\section*{Question: How do the potential and field of a linear quadrupole respond when I change the molecule?}

I model the process gas acetylene, H--C$\equiv$C--H, as four point charges on the $z$ axis in vacuum: $-q$ on the carbons at $z=\pm a$ and $+q$ on the hydrogens at $z=\pm b$. My assumed parameters are $q=0.25\,e$, a C--C distance $d=2a=1.2$~\AA{} and a C--H distance $\ell=b-a=1.0$~\AA. A probe sits on the positive $z$ axis at $R=10$~\AA{} from the centre.

What happens to the potential $\phi$ and the squared field $E^2$ at the probe if I raise $q$, $\ell$, $d$ or $R$ by 5\%, one at a time? What if I reverse all charges, carry the probe round to the side, or make the two ends unequal? Can I tell the signs and sizes before calculating?

\section*{Answer}

Use SI units, let $\phi$ vanish at infinity, and measure the polar angle $\theta$ from the positive $z$ axis. Assume that the probe leaves the charges undisturbed. A test charge $Q$ then has the energy $Q\phi$, and a neutral point probe of isotropic polarizability $\alpha>0$ has the energy $-\alpha E^2/2$. All numbers below belong to your model.

\subsection*{Potential and field}

For charges $q_k$ at $z_k$ and for $R>b$, the generating function of the Legendre polynomials expands the Coulomb sum:
\begin{equation}
4\pi\varepsilon_0\phi=\sum_k\frac{q_k}{\sqrt{R^2-2Rz_k\cos\theta+z_k^2}}
=\sum_{n=0}^{\infty}\frac{\xi_nP_n(\cos\theta)}{R^{n+1}},
\qquad \xi_n=\sum_kq_kz_k^n .
\label{eq:sum}
\end{equation}
Neutrality removes $\xi_0$, and inversion symmetry removes the odd moments. The first survivor is
\begin{equation}
\Theta\equiv\xi_2=2q(b^2-a^2)=2q\ell(d+\ell),
\label{eq:theta}
\end{equation}
which is positive because the positive charges lie farther out. With $\mathbf r_k=z_k\mathbf n$ and $\mathbf n$ the unit vector along the axis, $\Theta$ fixes the whole traceless quadrupole tensor:
\begin{equation}
\Theta_{ij}\equiv\frac12\sum_kq_k\left(3r_{ki}r_{kj}-r_k^2\delta_{ij}\right)
=\frac{\Theta}{2}\left(3n_in_j-\delta_{ij}\right).
\end{equation}
Keep the $n=2$ term, which leads for $R\gg b$. With $P_2=(3\cos^2\theta-1)/2$ and $\mathbf E=-\nabla\phi$,
\begin{equation}
\phi=\frac{\Theta P_2}{4\pi\varepsilon_0R^3},\qquad
E_R=\frac{3\Theta P_2}{4\pi\varepsilon_0R^4},\qquad
E_\theta=\frac{3\Theta\sin\theta\cos\theta}{4\pi\varepsilon_0R^4}.
\label{eq:field}
\end{equation}
Adding the squares of the components gives
\begin{equation}
E^2=\frac{9\Theta^2}{4(4\pi\varepsilon_0)^2R^8}\left(5\cos^4\theta-2\cos^2\theta+1\right).
\label{eq:square}
\end{equation}
Your starting point has $\Theta=1.10\,e$\,\AA$^2$, $\phi=15.8$~mV and an outward field of $47.5$~mV/nm.

\subsection*{The four small changes, by reasoning}

Read Eq.~\eqref{eq:theta} as two opposed bond dipoles of size $q\ell$ whose centres are $d+\ell$ apart. Raising $q$ strengthens the dipoles. Raising $d$ separates them. Raising $\ell$ does both, so it has the largest effect of the three. Each raises $\Theta$, and with it $\phi$ on the axis and $E^2$; raising $R$ lowers both.

Logarithmic differentiation on the axis gives the first-order sizes:
\begin{equation}
\begin{aligned}
\frac{\delta\Theta}{\Theta}&=\frac{\delta q}{q}+\frac{d+2\ell}{d+\ell}\,\frac{\delta\ell}{\ell}+\frac{d}{d+\ell}\,\frac{\delta d}{d},\\
\frac{\delta\phi}{\phi}&=\frac{\delta\Theta}{\Theta}-3\frac{\delta R}{R},\qquad
\frac{\delta(E^2)}{E^2}=2\frac{\delta\Theta}{\Theta}-8\frac{\delta R}{R}.
\end{aligned}
\label{eq:linear}
\end{equation}
The two bond coefficients are $1.45$ for $\ell$ and $0.545$ for $d$. They add up to 2, as they must for a moment that scales as length squared. Since neither reaches 3, the probe distance is the most sensitive of the four parameters.

\subsection*{The same changes, by calculation}

The table lists percentage changes for an increase of 5\% in each parameter. ``Linear'' means Eq.~\eqref{eq:linear}, ``quadrupole'' means Eqs.~\eqref{eq:field} and \eqref{eq:square}, and ``sum'' means the four-charge Coulomb sum in Eq.~\eqref{eq:sum} and its gradient.

\begin{center}
\begin{tabular}{c|rrr|rrr}
 & \multicolumn{3}{c|}{change of $\phi$ (\%)} & \multicolumn{3}{c}{change of $E^2$ (\%)}\\
raised & linear & quadrupole & sum & linear & quadrupole & sum\\
\hline
$q$ & $+5.0$ & $+5.0$ & $+5.0$ & $+10.0$ & $+10.25$ & $+10.25$\\
$\ell$ & $+7.3$ & $+7.4$ & $+7.6$ & $+14.5$ & $+15.32$ & $+15.96$\\
$d$ & $+2.7$ & $+2.7$ & $+2.9$ & $+5.5$ & $+5.53$ & $+6.01$\\
$R$ & $-15.0$ & $-13.6$ & $-13.9$ & $-40.0$ & $-32.32$ & $-32.94$
\end{tabular}
\end{center}

The predicted signs and ranking hold in every column. On the axis the sum takes the closed form
\begin{equation}
4\pi\varepsilon_0\phi=\frac{\Theta}{R^3}\,\frac{1}{(1-a^2/R^2)(1-b^2/R^2)} .
\label{eq:axis}
\end{equation}
The last factor, initially $1.030$, is independent of $q$, grows with either bond length and falls with $R$. The full potential therefore responds to $q$ just as the quadrupole term does, and more strongly to the three lengths.

\subsection*{Reversing the charges}

Now $\Theta\to-\Theta$. The potential and the field are linear in $\Theta$ and change sign, while $E^2$ stays the same. A positive test charge on the axis, formerly repelled, is attracted; the polarizable probe keeps its energy.

\subsection*{Moving to the side}

At $\theta=90^\circ$ the negative carbons are nearer to the probe than the hydrogens, so expect a negative potential. At fixed $R$, Eqs.~\eqref{eq:field} and \eqref{eq:square} multiply $\phi$ by $-1/2$ and $E^2$ by $1/4$, and the field points inward. The four-charge sum gives the factors $-0.475$ and $0.211$.

On the way, the quadrupole potential vanishes at $\cos^2\theta=1/3$, or $\theta=54.7^\circ$. There the field is tangential, and $E^2$ is $2/9$ of its axial value. Because
\begin{equation}
5\cos^4\theta-2\cos^2\theta+1=5\left(\cos^2\theta-\tfrac15\right)^2+\tfrac45 ,
\end{equation}
$E^2$ reaches its minimum, $1/5$ of the axial value, at $\theta=63.4^\circ$ and then rises again.

The quadrupole term and the four-charge sum are compared in the figure as the probe moves from the axis to the side at $R=10$~\AA{}, with $d=1.2$~\AA{}, $\ell=1.0$~\AA{} and each curve divided by its own axial value. The two agree closely: in both, $\phi$ changes sign, while $E^2$ only passes through a shallow minimum. The vertical lines mark the quadrupole term's zero of $\phi$ at $54.7^\circ$ and its minimum of $E^2$ at $63.4^\circ$.

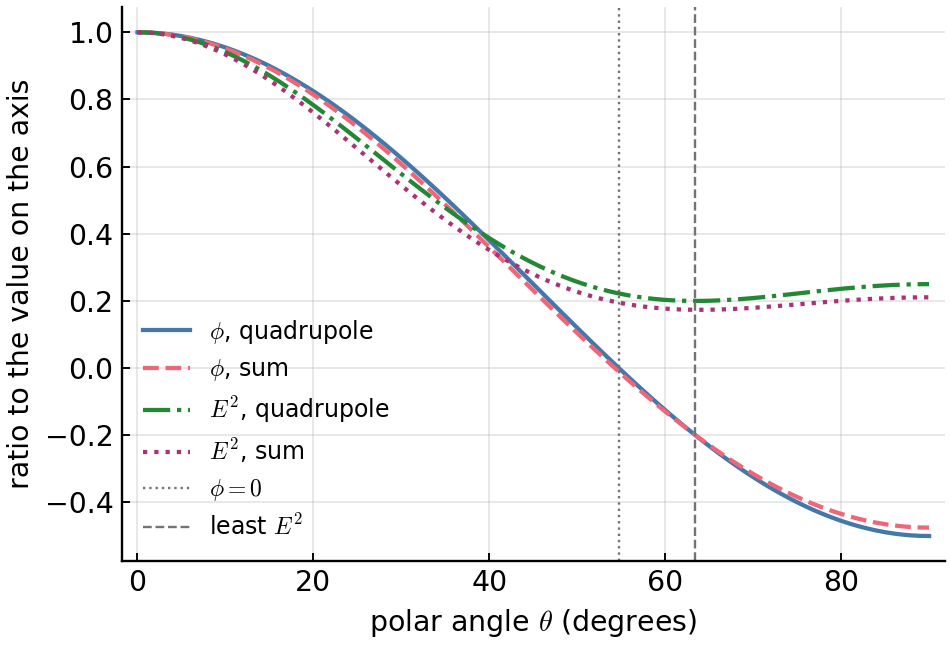

\subsection*{Making the ends unequal}

Return the probe to the axis and move a charge $\eta q$ from the far hydrogen to the near one. Positive charge approaches the probe, so $\phi$ must rise. Both sites have the same $z^2$, so $\Theta$ about the centre is unchanged, but a dipole $\xi_1=2\eta qb$ appears. Its term in Eq.~\eqref{eq:sum}, relative to the quadrupole term, is
\begin{equation}
\frac{\delta\phi}{\phi}=\frac{\xi_1R}{\Theta}=\frac{\eta\,bR}{\ell(d+\ell)} .
\end{equation}
For $\eta=5\%$ this is $+36.4\%$; the four-charge sum gives $+36.2\%$. The effect exceeds every change of $\phi$ in the table, and it grows in proportion to $R$ because the dipole potential decays more slowly by one power of distance.